## Question

**Why does small-scale turbulence raise the burning velocity as a square root?**

I am looking at an exhaust duct that may carry lean hydrogen-air past an elbow. The elbow ends in a fine perforated plate, so the flame would meet small eddies just downstream. I was given Damköhler's small-scale formula

$$\frac{S_T}{S_L}=\sqrt{1+\frac{D_T}{\alpha}},$$

where $S_L$ and $S_T$ are the laminar and turbulent burning velocities, $\alpha$ is the molecular diffusivity and $D_T$ is the turbulent one. The explanation was "velocity is the square root of diffusivity over chemical time". That is dimensional analysis, and it does not tell me why the prefactor stays the same when turbulence is switched on.

Can the formula be derived properly, preferably in two unrelated ways? And if a stronger fan doubles the velocity fluctuations behind the elbow, does the burning velocity double too?

## Answer

The prefactor stays the same because it is fixed by the reaction-rate function and by the shape of the diffusivity across the flame. Neither changes when turbulence multiplies the diffusivity by a uniform factor. I show this first by stretching the laminar flame into the turbulent one, then by a maximum principle for the burning velocity.

The burning velocity does not double with the fluctuations. In the model duct at the end, it rises by a factor of 1.36.

### The common starting point

Take a planar flame, steady in the mean, in a frame that moves with it. Fresh gas enters from $x=-\infty$ and burned gas leaves towards $x=+\infty$. Burning velocities are measured relative to the fresh gas, whose density is $\rho_u$. Pressure is uniform, heat losses are absent, the heat capacity is constant, and one overall reaction consumes the hydrogen.

Let $\theta$ be the temperature rise divided by its final value, and $y$ the hydrogen mass fraction divided by its fresh-gas value. In this model, heat and hydrogen have the same molecular diffusivity $\alpha$. Turbulence adds the same $D_T$ to both, through mean fluxes proportional to mean gradients. For the turbulent flame all quantities are means, density-weighted for $\theta$ and $y$.

Write $\kappa$ for the total diffusivity, $\alpha$ or $\alpha+D_T$. Mass conservation makes the mass flux equal to $\rho_uS$ everywhere. The temperature equation is then

$$\rho_u S\frac{d\theta}{dx}=\frac{d}{dx}\!\left(\rho\kappa\frac{d\theta}{dx}\right)+\rho\,\omega .$$

The equation for $y$ has $-\rho\omega$ as its source. The sum $H=\theta+y$ therefore has no source, and it equals 1 in the fresh gas. One integration gives

$$\rho\kappa\frac{dH}{dx}=\rho_uS\,(H-1).$$

Any nonzero $H-1$ would grow exponentially downstream, so boundedness requires $H=1$. A single progress variable $c=\theta=1-y$ now describes the flame, running from 0 in fresh gas to 1 in burned gas. Density and reaction rate are functions of $c$.

The density can be absorbed into the coordinate

$$\xi=\int\frac{\rho}{\rho_u}\,dx,\qquad D(c)=\left(\frac{\rho}{\rho_u}\right)^2\kappa .$$

Since $d/dx=(\rho/\rho_u)\,d/d\xi$, every term acquires a common factor $\rho$. Dividing by it leaves

$$S\frac{dc}{d\xi}=\frac{d}{d\xi}\!\left(D(c)\frac{dc}{d\xi}\right)+\omega(c). \tag{1}$$

Two premises now define the small-scale model:

1. **Unchanged chemistry.** The functions $\omega(c)$ and $\rho(c)$ are the same in the laminar and turbulent flames.
2. **Uniform enhancement.** The ratio $D_T/\alpha$ has the same value throughout the flame. If $D_L(c)$ belongs to the laminar flame, the turbulent flame has $D(c)=m\,D_L(c)$ with

$$m=1+\frac{D_T}{\alpha}.$$

The rate is zero for $c\le c_i$, where $0<c_i<1$, and positive for $c_i<c<1$. It vanishes at $c=1$. Both $\omega$ and $D_L$ are bounded, and $D_L$ stays above a positive constant. The flame profile rises monotonically, with zero gradient at both ends.

The task is to find how $S$ in equation (1) depends on $m$.

### Derivation 1: stretch the laminar flame

Let $C_L(\xi)$ be the laminar profile, which satisfies equation (1) with $D=D_L$ and $S=S_L$. Stretch it by a factor $\sqrt m$ to make a candidate turbulent profile:

$$C_T(\xi)=C_L(\eta),\qquad \eta=\frac{\xi}{\sqrt m}.$$

Each derivative with respect to $\xi$ contributes a factor $1/\sqrt m$. The diffusion term contains two derivatives and one factor $m$ from the diffusivity, so

$$\frac{d}{d\xi}\!\left(mD_L\frac{dC_T}{d\xi}\right)
=\frac{d}{d\eta}\!\left(D_L\frac{dC_L}{d\eta}\right).$$

Diffusion has returned to its laminar value at the corresponding point. The reaction term has too, because $C_T(\xi)$ and $C_L(\eta)$ are the same number and $\omega$ is the same function.

The convection term contains one derivative:

$$S_T\frac{dC_T}{d\xi}=\frac{S_T}{\sqrt m}\frac{dC_L}{d\eta}.$$

The other two terms add up to $S_L\,dC_L/d\eta$ by the laminar equation. The candidate therefore solves the turbulent problem precisely when $S_T/\sqrt m=S_L$, that is, when

$$\boxed{\frac{S_T}{S_L}=\sqrt m=\sqrt{1+\frac{D_T}{\alpha}}}$$

**Could the turbulent problem have another speed?** To rule this out, use the diffusive flux $q=D\,dc/d\xi$ as a function of $c$. Since $dq/d\xi=(q/D)\,dq/dc$, equation (1) becomes

$$\frac{dq}{dc}=S-\frac{D\omega}{q},\qquad q(0)=q(1)=0. \tag{2}$$

Suppose two speeds $S_2>S_1$ were possible for the same $D$ and $\omega$. Below $c_i$ there is no reaction, so $q_j=S_jc$ and $q_2$ is the larger flux at $c_i$. Above $c_i$ the difference $d=q_2-q_1$ obeys

$$\frac{dd}{dc}=S_2-S_1+\frac{D\omega}{q_1q_2}\,d .$$

This is positive as long as $d$ is positive. The difference starts positive and keeps growing, so it cannot vanish at $c=1$. Yet both fluxes must vanish there. This contradiction leaves one speed, and the stretched profile supplies it.

**What the stretching means physically.** Integrating equation (1) over the whole flame removes the diffusion term and gives

$$S=\int_{-\infty}^{\infty}\omega\,d\xi .$$

The stretched flame has the same local rates spread over a zone $\sqrt m$ times as thick. It consumes $\sqrt m$ times as much mixture per unit area and time. This answers the objection about the prefactor: the integral over the scaled coordinate is the same in both flames.

### Derivation 2: a maximum principle for the speed

This route does not transform one flame into another. It obtains the speed of any flame with a given $m$ from integrals over $c$.

Start with equation (2), written as

$$S=\frac{dq}{dc}+\frac{D\omega}{q}.$$

Choose any bounded, nonnegative, continuous and piecewise smooth weight $g(c)$ that never increases and has a positive integral. Let $h=-dg/dc\ge0$. Multiply by $g$ and integrate from 0 to 1. In the first term, integration by parts gives

$$\int_0^1 g\frac{dq}{dc}\,dc=\big[gq\big]_0^1+\int_0^1hq\,dc=\int_0^1hq\,dc,$$

because $q$ vanishes at both ends. Hence

$$S\int_0^1g\,dc=\int_0^1\left(hq+\frac{D\omega g}{q}\right)dc. \tag{3}$$

The unknown flux $q$ appears once in a numerator and once in a denominator. For nonnegative numbers $a$ and $b$, $a+b\ge2\sqrt{ab}$. Applied to the integrand, this cancels $q$:

$$hq+\frac{D\omega g}{q}\ge2\sqrt{D\omega gh}.$$

Now insert $D=mD_L$. The constant $m$ leaves the integral as a square root:

$$S\ge\sqrt m\;\Lambda[g],\qquad
\Lambda[g]=\frac{2\int_0^1\sqrt{D_L\,\omega\,g\,h}\,dc}{\int_0^1g\,dc}. \tag{4}$$

The functional $\Lambda$ contains the laminar diffusivity and the rate, with no trace of turbulence.

**The bound is attained.** Equality requires the two terms in equation (3) to be equal at every $c$, so that $h/g=D\omega/q^2$. Consider

$$g_*(c)=q(c)\exp\!\left(-S\int_{c_i}^{c}\frac{dc'}{q(c')}\right).$$

Its logarithmic derivative, with equation (2), is

$$\frac{1}{g_*}\frac{dg_*}{dc}=\frac1q\frac{dq}{dc}-\frac Sq=-\frac{D\omega}{q^2}.$$

This is the equality condition, and its sign shows that $g_*$ never increases. The weight is also admissible at the ends. Below $c_i$, where $q=Sc$, the exponential equals $c_i/c$ and $g_*$ has the constant value $Sc_i$. Above $c_i$ the exponential is at most 1, so $g_*\le q$ and $g_*$ tends to zero at $c=1$.

The bound therefore becomes an equality for the best weight:

$$S=\sqrt m\,\max_g\Lambda[g].$$

For the laminar flame, $m=1$ and $S_L=\max_g\Lambda[g]$. For the turbulent flame the same maximum is multiplied by $\sqrt m$. Dividing the two speeds gives

$$\boxed{\frac{S_T}{S_L}=\sqrt{1+\frac{D_T}{\alpha}}}$$

The square root has a different origin here. In the first route it came from counting derivatives. In the second it came from the geometric mean of a term proportional to the flux and a term inversely proportional to it.

### A rate law that can be solved by hand

A concrete rate puts both arguments to the test. Let $D$ be constant and take

$$\omega=\begin{cases}0,&c\le c_i\\(1-c)/\tau,&c>c_i.\end{cases}$$

Put $\xi=0$ where $c=c_i$. The bounded solutions on the two sides are

$$c=c_i\,e^{S\xi/D}\quad(\xi<0),\qquad
c=1-(1-c_i)\,e^{-\lambda\xi}\quad(\xi>0).$$

The second solution requires $D\lambda^2+S\lambda=1/\tau$. Continuity of the gradient at $\xi=0$ requires

$$\lambda=\frac{c_iS}{(1-c_i)D}.$$

Substituting this into the quadratic gives

$$\frac{S^2}{D}\left[\frac{c_i^2}{(1-c_i)^2}+\frac{c_i}{1-c_i}\right]=\frac1\tau .$$

The bracket equals $c_i/(1-c_i)^2$, so

$$S=(1-c_i)\sqrt{\frac{D}{c_i\tau}} .$$

Changing $D$ to $mD$ multiplies $S$ by $\sqrt m$, as required.

The maximum principle gives the same speed. For this flame the best weight, scaled to 1 in the unreacting part, is

$$g_*=1\quad(c\le c_i),\qquad
g_*=\left(\frac{1-c}{1-c_i}\right)^{1/c_i}\quad(c>c_i).$$

Above $c_i$ its slope gives $h=g_*/[c_i(1-c)]$. The square root in $\Lambda$ then reduces to $g_*\sqrt{D_L/(c_i\tau)}$. The two integrals needed are

$$\int_{c_i}^1g_*\,dc=\frac{c_i(1-c_i)}{1+c_i},\qquad
\int_0^1g_*\,dc=\frac{2c_i}{1+c_i}.$$

Twice their ratio is $1-c_i$, which reproduces the speed found by matching.

For an assumed threshold $c_i=$ 0.6, the laminar speed is 0.516 in units of $\sqrt{D_L/\tau}$. The cruder weight $g=1-c$ gives 0.320 in the same units. It lies below the true speed, as inequality (4) demands.

### From diffusivity to turbulent Reynolds number

Let $u'$ be the root-mean-square fluctuation of one velocity component and $l$ the integral length of the turbulence. Close the model with $D_T=C\,u'l$, where $C$ is a constant. With fresh-gas kinematic viscosity $\nu$, define

$$Re_T=\frac{u'l}{\nu},\qquad Pr=\frac{\nu}{\alpha}.$$

Then $D_T/\alpha=C\,Pr\,Re_T$, and

$$\frac{S_T}{S_L}=\sqrt{1+C\,Pr\,Re_T}.$$

Square-root growth is the limit $C\,Pr\,Re_T\gg1$, in which $S_T/S_L\to\sqrt{C\,Pr\,Re_T}$. At finite Reynolds number the local exponent is

$$n=\frac{d\ln(S_T/S_L)}{d\ln Re_T}=\frac12\,\frac{D_T/\alpha}{1+D_T/\alpha},$$

for fixed $C$ and $Pr$. It is smaller than one half because molecular diffusion still carries part of the flux.

### Numbers for the model elbow

All inputs below are assumed for a model lean hydrogen-air mixture behind the perforated plate. The results belong to that model.

| Assumed quantity | Value |
|---|---:|
| Velocity fluctuation $u'$ | 1.5 m/s |
| Integral length $l$ | 0.5 mm |
| Molecular diffusivity $\alpha$ | 25 mm²/s |
| Kinematic viscosity $\nu$ | 16 mm²/s |
| Laminar burning velocity $S_L$ | 2 cm/s |
| Mixing constant $C$ | 0.2 |

First compare the scales. The laminar thickness $\delta_L=\alpha/S_L$ is 1.25 mm, which exceeds $l$. The chemical time $\alpha/S_L^2$ is 62.5 ms, against an eddy time $l/u'$ of 0.333 ms. The eddies are thus smaller than the flame thickness and turn over faster than the chemistry, which is the ordering meant by "small-scale".

The turbulent Reynolds number is 46.9, and $D_T/\alpha$ is 6. The formula gives

- a velocity ratio $S_T/S_L$ of 2.65;
- a turbulent burning velocity of 5.29 cm/s;
- a turbulent thickness $\sqrt m\,\delta_L$ of 3.31 mm.

Thickness and speed grow by the same factor, so their ratio, the chemical time, is unchanged.

Now double $u'$ while keeping $l$, $C$ and the mixture fixed. This doubles $D_T$, and the burning velocity changes by

$$\sqrt{\frac{1+2D_T/\alpha}{1+D_T/\alpha}},$$

which is 1.36. The factor is below $\sqrt2$ because doubling the fluctuations leaves the molecular part of the diffusivity alone. The local exponent before the change is 0.429.

The doubling of $u'$ is the step from $f=1$ to $f=2$ in the plot, where $f$ multiplies the assumed fluctuation of 1.5 m/s while $l=$ 0.5 mm, $C=$ 0.2 and the mixture stay fixed. At $f=2$ the formula lies slightly below the pure square root and well below proportional growth. At $f=0$ it still gives the laminar speed, 0.378 of the value at $f=1$, whereas the other two curves start from zero.

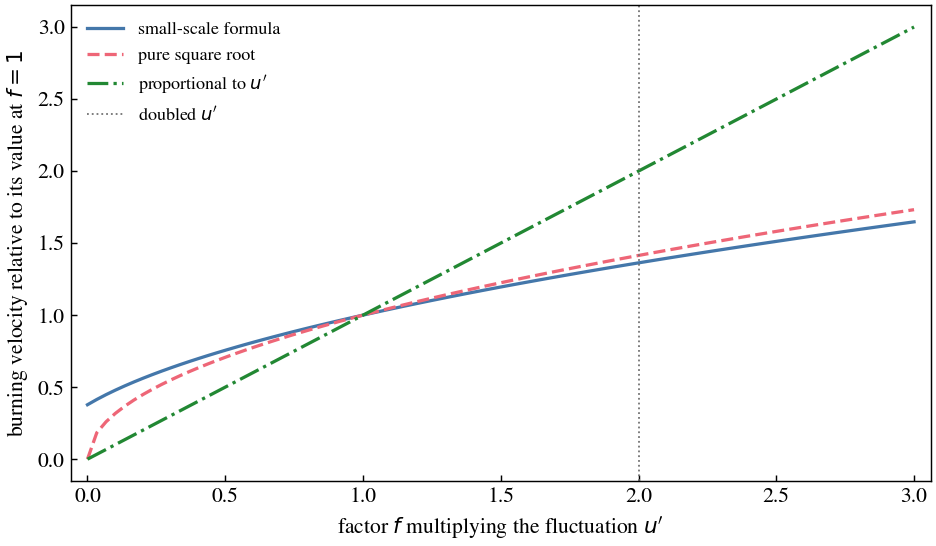

### What each route assumes

**Both routes** use the planar, adiabatic mean flame of equation (1), the gradient form of the turbulent flux, the unchanged rate function and the uniform factor $m$. The scale comparison above motivates the small-scale picture for the model duct. The flux law and the unchanged mean rate remain premises.

Both also use equal diffusivities for heat and hydrogen. To see what this premise does, let hydrogen have its own molecular diffusivity $D_H$. Adding the same $D_T$ multiplies the two diffusivities by

$$1+\frac{D_T}{\alpha}\qquad\text{and}\qquad1+\frac{D_T}{D_H}.$$

These factors differ when $D_H\ne\alpha$ and $D_T>0$, so no single stretching restores both laminar equations. Raising the thermal diffusivity alone has the same effect, with factors $m$ and 1. The one-variable formula needs heat and fuel transport to be enhanced together.

**Derivation 1** assumes that a laminar flame exists and constructs the turbulent one from it. The stretching itself does not use the sign of $\omega$ or the threshold $c_i$. Those enter when a second speed is excluded. Without them, stretching still pairs every laminar speed $S$ with a turbulent speed $\sqrt m\,S$. If the burning velocity is then defined as the smallest positive speed, and such a minimum exists, the same ratio follows.

**Derivation 2** assumes that both flames exist, with monotonic profiles. It uses $\omega\ge0$ from the start, since the inequality needs nonnegative terms, and it uses the threshold to show that the best weight is admissible. In return, it gives the speed as a maximum over known functions. Uniqueness comes with it, because any flame speed for the given $D$ and $\omega$ must equal that maximum.